ENTRAINMENT LIMIT OF A HEAT PIPE FROM A UNIT WEBER NUMBER

Result to be derived

Q_ent = A_v h_fg √[σ ρ_v / (2 r_h)]

Q_ent is the axial heat rate at which the vapour stream reaches the chosen threshold for tearing liquid out of the wick surface.

1. Symbols and conventions

z: axial coordinate, zero at the closed end of the evaporator
A_v: cross-section of the vapour core, constant along the pipe
V: area-mean axial vapour speed relative to the wick
ρ_v: vapour density at the section considered
σ: surface tension of the liquid at that section
h_fg: latent heat of evaporation per unit mass
ṁ: vapour mass flow through a cross-section
Q: axial heat rate carried as latent heat, Q = ṁ h_fg
A_p, P_p: area and perimeter of one pore opening at the wick surface
r_h: hydraulic radius of that opening, defined by r_h = 2A_p/P_p

The factor 2 in r_h makes the hydraulic radius of a circle equal to its geometric radius. The length 2r_h = 4A_p/P_p is the hydraulic diameter.

2. Premises

P1. The pipe runs steadily. It is closed, and its working fluid has one component.
P2. Density, surface tension and latent heat are uniform over any one cross-section.
P3. Heat put into the evaporator wall and counted in Q evaporates liquid. Sensible heat, wall conduction and kinetic energy are not counted in Q.
P4. The openings of the wick surface are equal, and liquid fills them up to the vapour core.
P5. The liquid speed is set to zero in the criterion. Section 9 removes this premise.
P6. Entrainment starts at We = 1, where We = ρ_v V² (2r_h)/σ.

P6 is a closure: it fixes a threshold that the balances of mass and energy leave open. Section 5 shows which force balance it stands for.

3. The length 2r_h for common openings

Circle of radius a:
A_p = πa², P_p = 2πa
r_h = 2πa²/(2πa) = a

Square of edge w:
A_p = w², P_p = 4w
r_h = 2w²/(4w) = w/2, hence 2r_h = w

Rectangle of width s and length ℓ:
A_p = sℓ, P_p = 2(s + ℓ)
r_h = sℓ/(s + ℓ)
For ℓ → ∞ this tends to s, hence 2r_h → 2s for a long slot.

Screen of round wires with pitch b and wire diameter d, seen in plan: the gap between neighbouring wires is w = b − d. The opening is a square of edge w, so

2r_h = b − d.

Check on the convention. Some definitions use R_A = A_p/P_p. Then r_h = 2R_A, and the length in We is 4R_A. Putting R_A in the place of r_h would halve the length and raise the calculated limit by the factor √2.

4. From heat rate to vapour speed

Let q′(z) be the heat per unit length that evaporates liquid. A slice dz of the evaporator adds the vapour flow

dṁ = q′ dz / h_fg.

No vapour crosses the closed end, so ṁ(0) = 0. With h_fg uniform along the evaporator, integration gives

ṁ(z) = (1/h_fg) ∫₀ᶻ q′(x) dx.

Since q′ ≥ 0 in the evaporator, ṁ does not decrease there. In the adiabatic section q′ = 0 and ṁ is constant. In the condenser vapour leaves the core, and ṁ returns to zero at the far end. The largest vapour flow is therefore the flow at the evaporator exit:

ṁ = Q/h_fg, with Q = ∫ q′ dz over the whole evaporator.

For uniform heating over a length L_e and uniform cooling over a length L_c, mass conservation reads

q′_e L_e / h_fg = q′_c L_c / h_fg,

where q′_c is the heat removed per unit length.

The definition of the mean speed gives ṁ = ρ_v A_v V. Hence

Q = ρ_v A_v V h_fg     (a)

V = Q/(ρ_v A_v h_fg).     (b)

The criterion is applied at the evaporator exit, and ρ_v and σ are the values there. If the product ρ_v σ is uniform along the pipe, We is proportional to ṁ², and this section also has the largest Weber number of the pipe.

5. What the Weber number compares

Take the liquid surface in one opening. The vapour loads it with a force proportional to the dynamic pressure and to the area:

F_d = C (½ρ_v V²) A_p.

Surface tension holds it along the perimeter:

F_σ = k σ P_p.

C is a dimensionless load coefficient. The dimensionless factor k takes account of the direction of the tension relative to the load. Both are treated as constants for a given wick surface.

The ratio of the forces is

F_d/F_σ = C ρ_v V² A_p / (2kσP_p).

From the definition of r_h, A_p/P_p = r_h/2. Therefore

F_d/F_σ = C ρ_v V² r_h / (4kσ)
        = [C/(8k)] × ρ_v V² (2r_h)/σ
        = [C/(8k)] We.     (c)

Balance of the two forces, F_d = F_σ, gives the critical value

We_c = 8k/C.

The unit criterion P6 thus stands for C/k = 8. The Weber number carries the scaling of the force balance, and the choice We_c = 1 sets its numerical factor.

The same statement in pressures: with k = 1 the holding force per opening area is

p_σ = σP_p/A_p = 2σ/r_h.

At We = 1,

ρ_v V² = σ/(2r_h),

½ρ_v V² = σ/(4r_h) = p_σ/8.

The dynamic pressure at the threshold is one eighth of the holding pressure p_σ.

6. Solving for the limit

Set We = 1:

ρ_v V² (2r_h)/σ = 1.

Divide by the positive factor ρ_v (2r_h)/σ:

V² = σ/(2r_h ρ_v).

V is a speed in the direction of the vapour flow, so the positive root applies:

V_ent = √[σ/(2r_h ρ_v)].     (d)

Insert (d) into (a):

Q_ent = ρ_v A_v h_fg √[σ/(2r_h ρ_v)].

Move ρ_v under the root as ρ_v²:

Q_ent = A_v h_fg √[ρ_v² σ/(2r_h ρ_v)]

Q_ent = A_v h_fg √[σ ρ_v/(2r_h)].     (e)

This is the stated result.

Units. Under the root stand (kg s⁻²)(kg m⁻³)(m⁻¹) = kg² m⁻⁴ s⁻². The root is a mass flux in kg m⁻² s⁻¹. Multiplication by m² and J kg⁻¹ gives J s⁻¹ = W.

For a screen with square openings, 2r_h = w, and (e) becomes

Q_ent = A_v h_fg √(σρ_v/w).     (f)

For another constant threshold We_c the same steps give

V_c = V_ent √We_c and Q_c = Q_ent √We_c.

7. Reading the result

Operating margin. Insert (b) into We:

We = 2r_h Q² / (σ ρ_v A_v² h_fg²) = (Q/Q_ent)².     (g)

At a fixed state and geometry, We < 1 is equivalent to Q < Q_ent. Half the limiting heat rate corresponds to a Weber number of one quarter.

Role of the density. At fixed V, We grows in proportion to ρ_v. At fixed Q, equation (g) shows that We falls as 1/ρ_v, because a denser vapour carries the same heat at a lower speed. This is why V_ent falls with ρ_v while Q_ent rises.

Small changes. The logarithm of (e) is

ln Q_ent = ln A_v + ln h_fg + ½ln σ + ½ln ρ_v − ½ln(2r_h).

Its differential is

dQ_ent/Q_ent = dA_v/A_v + dh_fg/h_fg + ½dσ/σ + ½dρ_v/ρ_v − ½dr_h/r_h.

For a round core of radius R_v, A_v = πR_v² and dA_v/A_v = 2dR_v/R_v. Doubling R_v at a fixed state and fixed openings multiplies Q_ent by four. Halving the openings multiplies it by √2.

Choice of screen. Let a heat rate Q be required. From Q ≤ A_v h_fg √(σρ_v/w), squaring and solving for w gives

w ≤ w_max = σρ_v (A_v h_fg/Q)².     (h)

8. Pressure drop that accompanies the limit

Additional premises: the vapour speed is uniform over the core, wall friction and axial gravity are dropped, and vapour enters at right angles to the axis. The entering vapour then brings no axial momentum.

Take the vapour between the closed end, at pressure p₀, and the evaporator exit, at pressure p_v. The net pressure force equals the outflow of axial momentum:

(p₀ − p_v) A_v = ṁV = ρ_v V² A_v.

Hence p₀ − p_v = ρ_v V². This balance does not require equal densities at the two ends. At We = 1,

p₀ − p_v = σ/(2r_h) = p_σ/4.     (i)

The density in (e) belongs to the exit pressure p_v, and the pressure at the closed end is higher by the amount (i).

9. Correction for the returning liquid

Now let the liquid move against the vapour. In a closed steady pipe no net mass crosses a section, so the liquid flow equals the vapour flow. Let the wick have cross-section A_w and porosity ε, let the liquid have density ρ_l, and let its speed in the pores be uniform:

ρ_l ε A_w V_l = ρ_v A_v V.

V_l = βV, with β = ρ_v A_v/(ρ_l ε A_w).

The streams are opposed, so their relative speed is V + V_l = (1 + β)V. With this speed in the criterion,

ρ_v (1 + β)² V² (2r_h)/σ = 1

V = V_ent/(1 + β)

Q = Q_ent/(1 + β).     (j)

For β → 0 this returns (e).

10. Change with temperature

Additional premises: the vapour at the section is saturated and ideal, with atomic mass m. The specific volume of the liquid is dropped against that of the vapour. Geometry is fixed.

The ideal-gas law gives

ρ_v = p_v m/(k_B T).

The Clausius–Clapeyron relation under these premises is

dp_v/dT = h_fg ρ_v/T = h_fg m p_v/(k_B T²).

Taking the logarithmic derivative of the density,

d ln ρ_v/dT = h_fg m/(k_B T²) − 1/T.

With h_fg constant near the chosen temperature, (e) yields

d ln Q_ent/dT = ½[h_fg m/(k_B T²) − 1/T + (1/σ)dσ/dT].     (k)

The first term comes from the rise of the vapour pressure, the second from thermal expansion of the vapour at fixed pressure, and the third from the change in surface tension.

11. Numerical illustration: sodium pipe with a fine steel screen

The system is a model of a sodium heat pipe. The steel screen enters through its geometry. The fluid parameters marked as assumed belong to the model, and so do the results.

Given conditions
Temperature at the evaporator exit: T = 900 K
Atomic mass of sodium: m = 22.99 amu
Radius of the vapour core: R_v = 8 mm
Screen pitch: b = 0.085 mm
Wire diameter: d = 0.035 mm
Wick thickness: t = 1 mm
Required heat rate: Q = 2000 W

Assumed parameters
Saturation pressure at T: p_v = 5000 Pa
Surface tension: σ = 0.14 N/m
Decrease of σ per kelvin: 10⁻⁴ N/(m K)
Latent heat: h_fg = 4.0 × 10⁶ J/kg, constant near T
Liquid density: ρ_l = 800 kg/m³
Wick porosity: ε = 0.6
The vapour is assumed to be a monatomic ideal gas.

Step 1, opening:
w = b − d = 0.0500 mm
r_h = w/2 = 0.0250 mm

Step 2, core area:
A_v = πR_v² = 201 mm²

Step 3, vapour density at the exit:
ρ_v = p_v m/(k_B T) = 0.0154 kg/m³

Step 4, speed at unit Weber number:
V_ent = √[σ/(wρ_v)] = 427 m/s

Step 5, entrainment limit:
Q_ent = A_v h_fg √(σρ_v/w) = 5270 W

Step 6, sound speed. For a monatomic ideal gas the ratio of heat capacities is 5/3:
c_s = √[5k_B T/(3m)] = 737 m/s
V_ent/c_s = 0.580
The exit flow at the entrainment limit is subsonic in this model.

Step 7, pressure at the closed end, from (i):
p₀ = p_v + σ/w = 7800 Pa
The stated p_v and ρ_v are therefore exit values, as the derivation requires.

Step 8, returning liquid. The wick is an annulus around the core:
A_w = π[(R_v + t)² − R_v²] = 53.4 mm²
β = 1.20 × 10⁻⁴
By (j), the liquid motion lowers the limit by the fraction β/(1 + β) = 1.20 × 10⁻⁴.

Step 9, temperature slope, from (k):
d ln Q_ent/dT = 0.591 % per kelvin
The positive sign means that the limit rises with temperature at this model state.

Step 10, required heat rate, with the same exit state:
We = (Q/Q_ent)² = 0.144
w_max = σρ_v(A_v h_fg/Q)² = 0.348 mm
The Weber number is below one and the chosen opening is smaller than w_max, so the required heat rate meets the entrainment criterion.

The entrainment limit falls as the screen opening widens, and it meets the required heat rate of 2000 W at w_max = 0.348 mm, well to the right of the chosen opening. The curve is Q_ent from (f) against w, with T = 900 K, p_v = 5000 Pa, σ = 0.14 N/m, h_fg = 4.0 × 10⁶ J/kg and R_v = 8 mm held fixed.

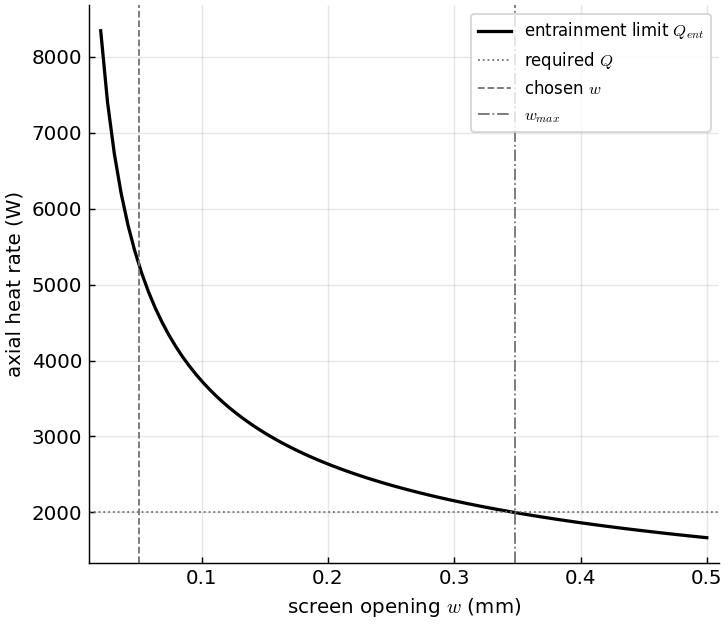

